# Reading a density ratio at the nucleus from the Pauli potential

The model is a bare hydrogen nucleus with two electrons in 1s and $f$ in 2s, none of which repel each other. It isn't a real atom, and 2s is degenerate with 2p here, so filling 2s is a choice. The Pauli potential $v_P$ is what must be added to the nuclear attraction so that $\sqrt{n}$, with $n$ the total density, becomes a single orbital at the 2s energy. It has two parts, neither ever negative:

$$v_P = t + \Delta\,\frac{n_{1s}}{n}$$

Here $\Delta$ is the 1s–2s energy spacing, $n_{1s}$ is the 1s density, and $t$ is a kinetic part that grows with how fast the mixture of the two orbitals changes with distance.

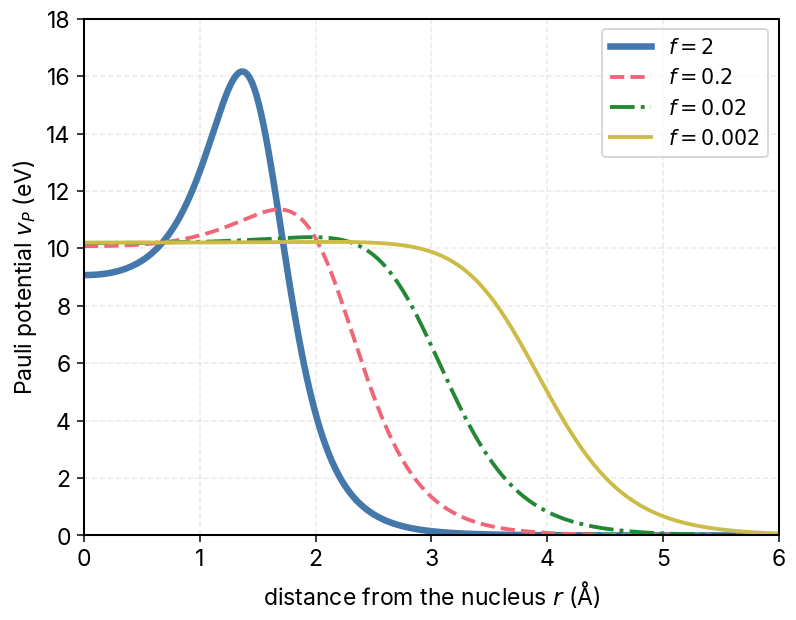

**1. The yellow curve is flat for almost 3 Å.**
With so little 2s present, the density there is nearly pure 1s: $n_{1s}/n \approx 1$ and $t \approx 0$. The height of the shelf is therefore $\Delta$. Read it and call it $P$. It should match the photon energy of hydrogen's Lyman-α line.

**2. The blue curve climbs far above that shelf.**
The second part can never exceed $\Delta$, so everything above the shelf must be kinetic. The height of the blue peak minus $P$ is a lower bound on $t$ at that point. It is only a bound, because some 2s density is already present and the second part has dropped below $\Delta$.

**3. Every curve starts out level at $r = 0$.**
Close to the nucleus the Coulomb attraction outweighs any difference in orbital energy, so 1s and 2s fall off at the same relative rate. Their mixture is momentarily constant, and $t$ vanishes. The left edge of the plot thus shows the density share alone, free of the kinetic part that dominates the blue curve's rise.

**4. At that edge, blue starts below yellow.**
Call the blue starting height $B$. Then $B/P$ is the 1s share of the density at the nucleus, and

$$\frac{n_{2s}(0)}{n_{1s}(0)} = \frac{P-B}{B}.$$

Put in your two readings. The result should lie near 1/8, and an error of 0.1 eV in $P$ shifts it by about a tenth of itself. Since both orbitals hold two electrons on this curve, this is also the ratio per electron. It agrees with the textbook rule that the density of a hydrogen $s$ orbital at the nucleus scales as the inverse cube of its principal quantum number: $1/2^3$.

**5. The dashed curve tests the estimate.**
At $f = 0.2$ the 2s density is ten times smaller, so the ratio should be 1/80 and the 1s share 80/81. The curve should then start below the shelf by $P/81$, a little over 0.1 eV. Look for that narrow gap at the left edge.